\section*{Question}

\textbf{Why is the variational path integral energy an upper bound, and how fast does an operator at the path centre converge?}

I project a Gaussian trial function $\psi$ for the hydrogen atom along a path of total imaginary time $b$ and evaluate
\begin{equation}\label{eq:def}
E(b)=\frac{\langle\psi|He^{-bH}|\psi\rangle}{\langle\psi|e^{-bH}|\psi\rangle},\qquad
A_c(b)=\frac{\langle\psi|e^{-bH/2}Ae^{-bH/2}|\psi\rangle}{\langle\psi|e^{-bH}|\psi\rangle}.
\end{equation}
In $E(b)$ the Hamiltonian stands at the end of the path, so it does not look like an expectation value. Why should it lie above the ground-state energy and decrease with $b$? Does $A=1/r$, measured at the centre, converge at the same rate?

\section*{Answer}

\subsection*{Premises and result}

I use Hartree atomic units and real wave functions. The Hamiltonian $H$ is self-adjoint and is restricted to the symmetry sector of $\psi$, which for hydrogen means the $s$ states. There its spectrum consists of non-degenerate levels $E_0<E_1$, with normalised eigenfunctions $\phi_0,\phi_1$, and a remainder at or above $E_2>E_1$. The trial function is normalised, $H\psi$ is square integrable, and the overlaps $c_n=\langle\phi_n|\psi\rangle$ are non-zero for $n=0,1$. Define
\begin{equation}
K=H-E_0,\quad \Delta=E_1-E_0,\quad \Delta_2=E_2-E_0,\quad q=\frac{c_1}{c_0},\quad \varepsilon(b)=E(b)-E_0 .
\end{equation}
The operator $A$ is real and symmetric, acts within the sector, and satisfies for some constant $C$
\begin{equation}\label{eq:form}
|\langle f|A|g\rangle|\le C\|f\|_K\|g\|_K,\qquad \|f\|_K^2=\|f\|^2+\langle f|K|f\rangle .
\end{equation}
Write $A_{mn}=\langle\phi_m|A|\phi_n\rangle$ and $D=A-A_{00}$. Then $D$ obeys a bound of the same form, and $\langle\phi_0|D|\phi_0\rangle=0$.

With $\chi(b)=e^{-bH/2}\psi$, the central estimator $A_c$ is by definition the expectation value of $A$ in $\chi$. Each route below proves that
\begin{equation}\label{eq:main}
E(b)=\frac{\langle\chi|H|\chi\rangle}{\langle\chi|\chi\rangle}\ge E_0,\qquad
\frac{dE}{db}=-\mathrm{Var}_\chi(H)\le0,
\end{equation}
where $\mathrm{Var}_\chi(H)=\langle H^2\rangle-\langle H\rangle^2$ in the normalised state $\chi$, and that for $b\to\infty$
\begin{equation}\label{eq:energy}
\varepsilon(b)=\Delta\,q^2e^{-b\Delta}+O\!\left(e^{-b\Delta_2}+e^{-2b\Delta}\right),
\end{equation}
\begin{equation}\label{eq:centre}
A_c(b)-A_{00}=2qA_{01}\,e^{-b\Delta/2}+O\!\left(e^{-b\Delta_2/2}+e^{-b\Delta}\right).
\end{equation}

\subsection*{Route 1: spectral expansion}

Expand $\psi=\sum_nc_n\phi_n$, where the sum includes an integral over the continuum. The energy in \eqref{eq:def} becomes
\begin{equation}
E(b)=\sum_np_nE_n,\qquad p_n=\frac{c_n^2e^{-bE_n}}{\sum_mc_m^2e^{-bE_m}} .
\end{equation}
The expansion coefficients of $\chi$ are $c_ne^{-bE_n/2}$, and their normalised squares are the $p_n$. Hence $E(b)$ is the expectation value of $H$ in $\chi$. Since $p_n\ge0$ and $E_n\ge E_0$, it is at least $E_0$. Differentiating the weights gives $dp_n/db=-(E_n-E)p_n$, so
\begin{equation}
\frac{dE}{db}=-\sum_np_nE_n(E_n-E)=-\sum_np_n(E_n-E)^2 .
\end{equation}
This proves \eqref{eq:main}.

For the rates, divide out the ground-state coefficient:
\begin{equation}
\frac{e^{bE_0/2}}{c_0}\chi=\phi_0+\xi,\qquad
\xi=qe^{-b\Delta/2}\phi_1+\rho,\qquad
\rho=\sum_{n\ge2}\frac{c_n}{c_0}e^{-b(E_n-E_0)/2}\phi_n .
\end{equation}
Every term of $\rho$ has $E_n-E_0\ge\Delta_2$, so
\begin{equation}
\|\rho\|_K^2=\sum_{n\ge2}\frac{c_n^2}{c_0^2}(1+E_n-E_0)e^{-b(E_n-E_0)}
\le\frac{1+\varepsilon(0)}{c_0^2}\,e^{-b\Delta_2}.
\end{equation}
It follows that $\|\xi\|_K^2=O(e^{-b\Delta})$. Because $K\phi_0=0$, the energy error has no term linear in $\xi$:
\begin{equation}
\varepsilon=\frac{\Delta\,q^2e^{-b\Delta}+\langle\rho|K|\rho\rangle}{1+\|\xi\|^2}.
\end{equation}
Inserting the two estimates gives \eqref{eq:energy}. For $A$ the linear terms remain:
\begin{equation}\label{eq:cross}
A_c-A_{00}=\frac{2qA_{01}e^{-b\Delta/2}+2\langle\phi_0|D|\rho\rangle+\langle\xi|D|\xi\rangle}{1+\|\xi\|^2}.
\end{equation}
By \eqref{eq:form}, the second term of the numerator is $O(e^{-b\Delta_2/2})$ and the third is $O(e^{-b\Delta})$, which gives \eqref{eq:centre}. The exponents differ by a factor of two because the energy error is quadratic in the admixture $\xi$, while the error of $A_c$ is linear in it.

\subsection*{Route 2: flow equation and differential inequalities}

Now characterise $\chi$ as the solution of $\chi'=-\tfrac12H\chi$ with $\chi(0)=\psi$, where a prime means $d/db$. Then $\chi(2b)=e^{-bH}\psi$.

\textbf{Moving the Hamiltonian along the path.} For $m=0,1$ and $0<s<2b$, the symmetry of $H$ gives
\begin{equation}
\frac{d}{ds}\langle\chi(2b-s)|H^m|\chi(s)\rangle
=\left(\tfrac12-\tfrac12\right)\langle\chi(2b-s)|H^{m+1}|\chi(s)\rangle=0 .
\end{equation}
At $s=2b$ these matrix elements are the denominator and numerator of $E(b)$. At $s=b$ they are $\langle\chi|\chi\rangle$ and $\langle\chi|H|\chi\rangle$. Thus $E=\langle u|H|u\rangle$ with $u=\chi/\|\chi\|$, and the Rayleigh--Ritz principle gives $E\ge E_0$. From $(\|\chi\|^2)'=-E\|\chi\|^2$ we obtain
\begin{equation}\label{eq:flow}
u'=-\tfrac12(H-E)u,\qquad E'=2\langle Hu|u'\rangle=-\|(H-E)u\|^2 .
\end{equation}
The last squared norm is the variance, so \eqref{eq:main} holds.

\textbf{A gap inequality.} The Rayleigh--Ritz principle also gives $\langle f|K|f\rangle\ge\gamma\|f\|^2$, with $\gamma=\Delta$ for $f\perp\phi_0$ and $\gamma=\Delta_2$ for $f\perp\phi_0,\phi_1$. Combining it with the Cauchy--Schwarz inequality $\langle f|K|f\rangle^2\le\|f\|^2\|Kf\|^2$ yields
\begin{equation}\label{eq:gap}
\|Kf\|^2\ge\gamma\,\langle f|K|f\rangle .
\end{equation}

\textbf{Bounds on the energy error.} Put $u_n=\langle\phi_n|u\rangle$ and $v=u-u_0\phi_0$. Then $\varepsilon=\langle v|K|v\rangle$, and the variance is $\|Kv\|^2-\varepsilon^2$. Equations \eqref{eq:flow} and \eqref{eq:gap} give
\begin{equation}
\varepsilon'\le-\varepsilon(\Delta-\varepsilon).
\end{equation}
Suppose $\varepsilon(0)<\Delta$. Since $\varepsilon$ does not increase, $y=\varepsilon/(\Delta-\varepsilon)$ stays finite and obeys $y'=\Delta\,\varepsilon'/(\Delta-\varepsilon)^2\le-\Delta\,y$. Gr\"onwall's inequality then gives $y\le y_0e^{-b\Delta}$, with $y_0=y(0)$.

For a lower bound, project the flow onto $\phi_n$ to get $u_n'=-\tfrac12(E_n-E)u_n$, and therefore
\begin{equation}\label{eq:ratio}
u_1/u_0=qe^{-b\Delta/2}.
\end{equation}
We have $\varepsilon\ge\Delta\,u_1^2$. We also have $\varepsilon\ge\Delta\|v\|^2=\Delta(1-u_0^2)$, that is, $\Delta-\varepsilon\le\Delta\,u_0^2$. Dividing gives $y\ge u_1^2/u_0^2$, so for every $b\ge0$
\begin{equation}\label{eq:bounds}
q^2e^{-b\Delta}\le\frac{\varepsilon(b)}{\Delta-\varepsilon(b)}\le y_0e^{-b\Delta}.
\end{equation}
The energy error thus decays with the rate $\Delta$. Both $1-u_0^2\le\varepsilon/\Delta$ and $\|v\|_K^2\le\varepsilon(1+1/\Delta)$ are then $O(e^{-b\Delta})$.

\textbf{The amplitudes.} The function $w=(v-u_1\phi_1)/u_0$ is orthogonal to $\phi_0$ and $\phi_1$ and obeys $w'=-\tfrac12Kw$. The inequalities with $\gamma=\Delta_2$ give
\begin{equation}
\left(\|w\|_K^2\right)'=-\langle w|K|w\rangle-\|Kw\|^2\le-\Delta_2\|w\|_K^2 ,
\end{equation}
so $\|w\|_K=O(e^{-b\Delta_2/2})$. In terms of these quantities,
\begin{equation}
\begin{aligned}
\varepsilon&=\Delta\,u_1^2+u_0^2\langle w|K|w\rangle,\\
A_c-A_{00}&=2u_0u_1A_{01}+2u_0^2\langle\phi_0|D|w\rangle+\langle v|D|v\rangle .
\end{aligned}
\end{equation}
Inserting \eqref{eq:ratio} and $u_0^2=1+O(e^{-b\Delta})$, and bounding the terms in $D$ by \eqref{eq:form}, gives \eqref{eq:energy} and \eqref{eq:centre}.

\subsection*{Hydrogen with a Gaussian}

Take $H=-\tfrac12\nabla^2-1/r$ and $\psi=Ne^{-\alpha r^2}$ with $N=(2\alpha/\pi)^{3/4}$. Then $H\psi=(3\alpha-2\alpha^2r^2-1/r)\psi$ is square integrable, and Gaussian integrals give
\begin{equation}
E(0)=\frac{3\alpha}{2}-2\sqrt{\frac{2\alpha}{\pi}},\qquad
\mathrm{Var}_\psi(H)=\frac{3\alpha^2}{2}+4\alpha-\frac{8\alpha}{\pi}-2\alpha\sqrt{\frac{2\alpha}{\pi}} .
\end{equation}
Choose the minimising exponent $\alpha=8/(9\pi)$. The energy starts at $-4/(3\pi)$, or −0.4244 hartree, with a slope of −0.291 hartree$^2$.

The $1s$, $2s$ and $3s$ energies are $-1/2$, $-1/8$ and $-1/18$, so $\Delta=3/8$ and $\Delta_2=4/9$. The initial error of 0.0756 hartree is below $\Delta$, as Route 2 requires, and $y_0$ is 0.252. With
\begin{equation}
\phi_0=\frac{e^{-r}}{\sqrt\pi},\qquad \phi_1=\frac{(2-r)e^{-r/2}}{4\sqrt{2\pi}},\qquad
I_n(\lambda)=\int_0^\infty r^ne^{-\alpha r^2-\lambda r}\,dr,
\end{equation}
the overlaps are
\begin{equation}
c_0=4\sqrt\pi\,N I_2(1),\qquad c_1=\sqrt{\pi/2}\,N\left[2I_2(\tfrac12)-I_3(\tfrac12)\right].
\end{equation}
Completing the square and integrating by parts give
\begin{equation}
I_0=\frac12\sqrt{\frac\pi\alpha}\,e^{\lambda^2/(4\alpha)}\,\mathrm{erfc}\frac{\lambda}{2\sqrt\alpha},\qquad
2\alpha I_{n+1}=nI_{n-1}-\lambda I_n+\delta_{n0}.
\end{equation}
Hence $c_0$ is 0.9782, $c_1$ is 0.0921 and $q$ is 0.0942.

For $A=1/r$, the ground-state energy $-2$ of a one-electron ion of charge 2 implies $H-1/r\ge-2$. So $0\le1/r\le K+\tfrac32$, and \eqref{eq:form} holds with $C=3/2$. The matrix elements are $A_{00}=1$ and $A_{01}=4\sqrt2/27$.

The leading errors are therefore 0.00333 $e^{-3b/8}$ hartree for the energy and 0.0395 $e^{-3b/16}$ bohr$^{-1}$ for $1/r$. Reducing them tenfold lengthens the path by 6.14 and 12.3 hartree$^{-1}$, respectively. By \eqref{eq:bounds}, the full energy error reaches a target of 0.0001 hartree at a value of $b$ between 9.34 and 18.3 hartree$^{-1}$.

On a logarithmic scale the two bounds \eqref{eq:bounds}, solved for $\varepsilon(b)$, become parallel lines of slope $-\Delta$, while the leading error of $1/r$, $2qA_{01}e^{-b\Delta/2}$, falls only half as steeply. The curves are drawn in atomic units for $\alpha=8/(9\pi)$, and the one for $1/r$ describes the full error only at large $b$. The full energy error lies between the bounds at every $b$, so it meets the target of 0.0001 hartree between the two vertical lines.

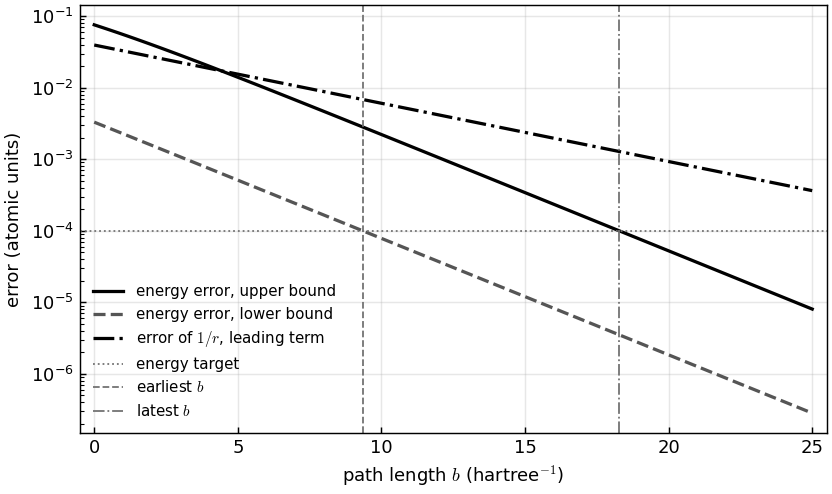

The central estimator starts at $A_c(0)=8/(3\pi)<1$, but $qA_{01}>0$, so it approaches 1 from above. It therefore crosses the ground-state value at a finite $b$: it is neither monotonic nor a one-sided bound.

\subsection*{What each route assumes}

\textbf{Both routes} use the same $\psi$ at the two ends and the propagator $e^{-bH}$ without time discretisation. For \eqref{eq:main} they need a self-adjoint $H$ bounded below and a square-integrable $H\psi$, but no gap and no condition on the overlaps. The rates need the gaps and $c_0\ne0$, and the leading terms need $c_1\ne0$.

The rate $\Delta/2$ further needs \eqref{eq:form} and $A_{01}\ne0$. If $A$ commutes with $H$, non-degeneracy gives $D\phi_0=0$, the linear terms of \eqref{eq:cross} vanish, and the error is $O(e^{-b\Delta})$. Failure to commute is thus necessary for the slower rate, but it is not sufficient. With $\phi_2$ the $3s$ state, $A=|\phi_0\rangle\langle\phi_2|+|\phi_2\rangle\langle\phi_0|$ does not commute with $H$, yet $A_{01}=0$ and the $e^{-b\Delta/2}$ term is absent.

\textbf{Route 1} assumes the complete spectral expansion, continuum included. It puts no upper limit on the initial error $\varepsilon(0)$.

\textbf{Route 2} assumes a solution of the flow equation that is smooth for $b>0$, the two eigenfunctions $\phi_0,\phi_1$, and the Rayleigh--Ritz inequalities. It uses no expansion of the remaining states. Its rates rest on the extra condition $\varepsilon(0)<\Delta$, under which it gives the two-sided bound \eqref{eq:bounds} at every path length.